TEN-YEAR LEAKAGE BUDGET OF A FLOATING GATE

Result

A floating gate stores electrons, and their loss lowers the threshold voltage of the cell. Let ΔV > 0 be the tolerated threshold loss after a storage time t, and let C_pp be the capacitance between control gate and floating gate. The permitted net number of lost electrons N and the permitted mean leakage current ⟨I⟩ obey

   N ≤ C_pp ΔV / q
   ⟨I⟩ ≤ C_pp ΔV / t

The capacitance in both bounds is C_pp, not the total capacitance of the floating gate.

Conventions

• q > 0 is the elementary charge. An electron carries −q.
• Q is the net charge on the floating gate. Losing N electrons changes it by +qN.
• I is the net rate at which electron charge leaves the floating gate, counted positive for loss, so dQ/ds = I at time s. Electrons that return count as negative loss.
• V is the control-gate voltage and φ the floating-gate potential, both relative to the source.
• The threshold V_T is the value of V at which the drain current reaches a fixed reference value, with all other terminals at fixed read voltages.
• δV_T is the threshold after storage minus the threshold before. The threshold loss is −δV_T.

Premises shared by both routes

The control gate acts on the channel through the floating gate alone. At fixed read voltages the drain current rises strictly with φ. The reference current therefore belongs to one floating-gate potential, φ_T, which is the same before and after storage. Temperature, read voltages and the charge trapped in the insulators are also the same in both reads.

ROUTE 1: CHARGE BALANCE IN A CAPACITOR NETWORK

Step 1. Write the charge on the node.
The floating gate couples to the control gate through C_pp and to every other electrode i, at voltage V_i, through C_i. Fixed insulator charge and contact potentials contribute a constant Q₀:

   Q = C_pp (φ − V) + Σ C_i (φ − V_i) + Q₀

Step 2. Solve for the potential.
With C_R = Σ C_i and C_tot = C_pp + C_R,

   φ = (Q − Q₀ + C_pp V + Σ C_i V_i) / C_tot

Step 3. Apply the threshold condition.
Setting φ = φ_T and V = V_T gives

   V_T = (C_tot φ_T − Q + Q₀ − Σ C_i V_i) / C_pp

Step 4. Subtract the two reads.
Every term except Q is the same before and after storage, hence

   δV_T = −δQ / C_pp

Lost electrons make δQ positive, so the threshold falls.

Step 5. Bring in the leakage current.
Integrating dQ/ds = I from 0 to t gives

   δQ = ∫₀ᵗ I(s) ds = ⟨I⟩ t

The threshold loss is therefore ⟨I⟩ t / C_pp. Requiring it to be at most ΔV gives

   ⟨I⟩ ≤ C_pp ΔV / t

Since δQ = qN, the same requirement reads N ≤ C_pp ΔV / q.

Why C_tot drops out
At fixed V, the lost charge raises the floating-gate potential by δQ / C_tot. A change of V moves φ by the fraction C_pp / C_tot of that change. To bring φ back to φ_T, the control gate must therefore move by −(δQ / C_tot)(C_tot / C_pp) = −δQ / C_pp.

ROUTE 2: GREEN'S IDENTITY AND ELECTRON COUNTING

This route works with the field in the insulators and needs no equivalent circuit.

Step 1. Define the difference field.
Let ψ be the electrostatic potential in the threshold read after storage minus that in the threshold read before. The insulator charge is unchanged, so inside the insulators

   ∇·(ε∇ψ) = 0

On the control gate ψ = δV_T. On the floating gate ψ = 0, because φ = φ_T in both reads. On the semiconductor surface and on all other electrodes ψ = 0 as well, because their potentials are the same in both reads. The floating gate carries the charge difference qN.

Step 2. Define a probe field.
Let χ be the potential in the same insulators, without insulator charge, when the floating gate is at a voltage u and every other boundary is at zero. It obeys ∇·(ε∇χ) = 0. The charge induced on the control gate in this state defines the capacitance: it equals −C_pp u.

Step 3. Combine the two fields.
Let n be the normal pointing out of the insulator into an electrode. With D = −ε∇ψ, Gauss's law gives the electrode charge as ∮ ε ∂ψ/∂n dS, and likewise for χ. Green's identity states

   ∫ [χ ∇·(ε∇ψ) − ψ ∇·(ε∇χ)] dτ = ∮ ε (χ ∂ψ/∂n − ψ ∂χ/∂n) dS

The left side is zero. At internal boundaries between insulators the potentials and the normal components of ε∇ψ and ε∇χ are continuous, so those surface terms cancel.

Step 4. Evaluate the surface integral.
χ is nonzero on the floating gate alone, where it equals u and multiplies the charge qN. ψ is nonzero on the control gate alone, where it equals δV_T and multiplies the charge −C_pp u. Therefore

   0 = u qN − δV_T (−C_pp u)

and, after division by u,

   δV_T = −qN / C_pp

Step 5. Count electrons.
Each net lost electron lowers the threshold by q / C_pp. A loss of at most ΔV therefore permits

   N ≤ C_pp ΔV / q

Their loss changes the floating-gate charge by +qN during the time t, so ⟨I⟩ = qN / t, and

   ⟨I⟩ ≤ C_pp ΔV / t

Both routes use the same C_pp
Route 1 reads C_pp from the floating-gate charge induced by the control gate; Route 2 reads it from the control-gate charge induced by the floating gate. To compare them, replace ψ by the field with the control gate at v and all other boundaries at zero. Step 4 then gives a floating-gate charge of −C_pp v, in agreement with the term −C_pp V in Route 1.

NUMBERS FOR A PLANAR NAND CELL MODEL

The model has an assumed C_pp = 10⁻¹⁷ F. The margin is ΔV = 0.2 V and the storage time is 10 years of 365.25 days each.

• Permitted charge loss, C_pp ΔV: 2.00 × 10⁻¹⁸ C
• Electron budget, C_pp ΔV / q: 12.5
• Largest whole number of electrons within the budget: 12
• Threshold loss per electron, q / C_pp: 16.0 mV
• Upper bound on the mean leakage current: 6.34 × 10⁻²⁷ A
• Storage time divided by the electron budget: 293 days

One electron more than the whole-number budget exceeds the margin.

For the network of Route 1, take an assumed C_R = 6 × 10⁻¹⁸ F. Loss of the full charge budget at fixed control-gate voltage then raises the floating-gate potential by 125 mV, while the threshold falls by the full 200 mV. Dividing the charge by C_tot would give the first number, which is not the threshold loss.

The two parallel lines are 125 mV apart vertically, but they cross φ = φ_T at control-gate voltages 200 mV apart. They give the floating-gate potential against the control-gate voltage before storage and after loss of the full charge budget, with C_pp = 10⁻¹⁷ F, C_R = 6 × 10⁻¹⁸ F and all other electrode voltages held fixed.

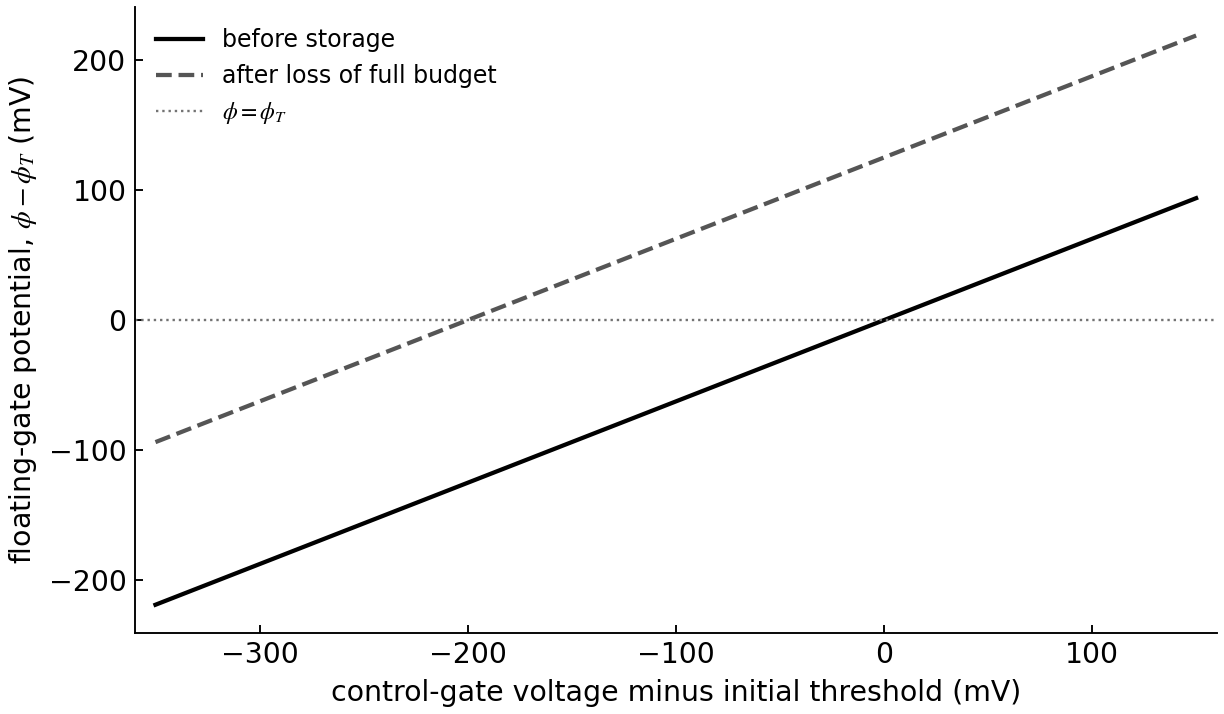

MEAN CURRENT AND INITIAL CURRENT

The budget limits the time average. Suppose the leakage decays as I(s) = I₀ exp(−s/τ). Then

   ∫₀ᵗ I(s) ds = I₀ τ [1 − exp(−t/τ)]

and the permitted initial current is

   I₀ ≤ C_pp ΔV / {τ [1 − exp(−t/τ)]}

For an assumed τ of 2 years the bound is 3.19 × 10⁻²⁶ A, which is 5.03 times the bound on the mean. A current read early in storage can thus lie above C_pp ΔV / t while the cell still meets its budget at time t.

If I is never negative, the threshold loss grows steadily or stays constant, so meeting the budget at t means meeting it at every earlier time. If I changes sign, the bound on the mean secures the margin at time t, and earlier times need their own integral.

WHAT EACH ROUTE ASSUMES

Both routes
• The shared premises: one floating-gate potential at threshold, and equal temperature, read voltages and insulator charge in both reads.
• The floating gate and the control gate are equipotentials.
• Neighbouring floating gates count among the other electrodes, with the same potential in both reads.

Route 1
• The charge on the floating gate is a sum of capacitor terms, with C_pp the same in both reads.
• The C_i were written as constants. The result needs less: if Σ C_i (φ − V_i) is replaced by any fixed function G(φ), that term has the value G(φ_T) in both reads and cancels in Step 4.
• The leakage is described by a current that can be integrated over time.

Route 2
• The permittivity ε may vary with position, but it is a scalar independent of the field and the same in both reads.
• The potential at each point of the semiconductor surface is the same in both reads. No capacitance between floating gate and channel is needed.
• The insulator region is closed by electrodes, the semiconductor surface and an outer boundary whose potential is the same in both reads.
• The leakage is described by a net count of electrons; no form of I(s) is needed.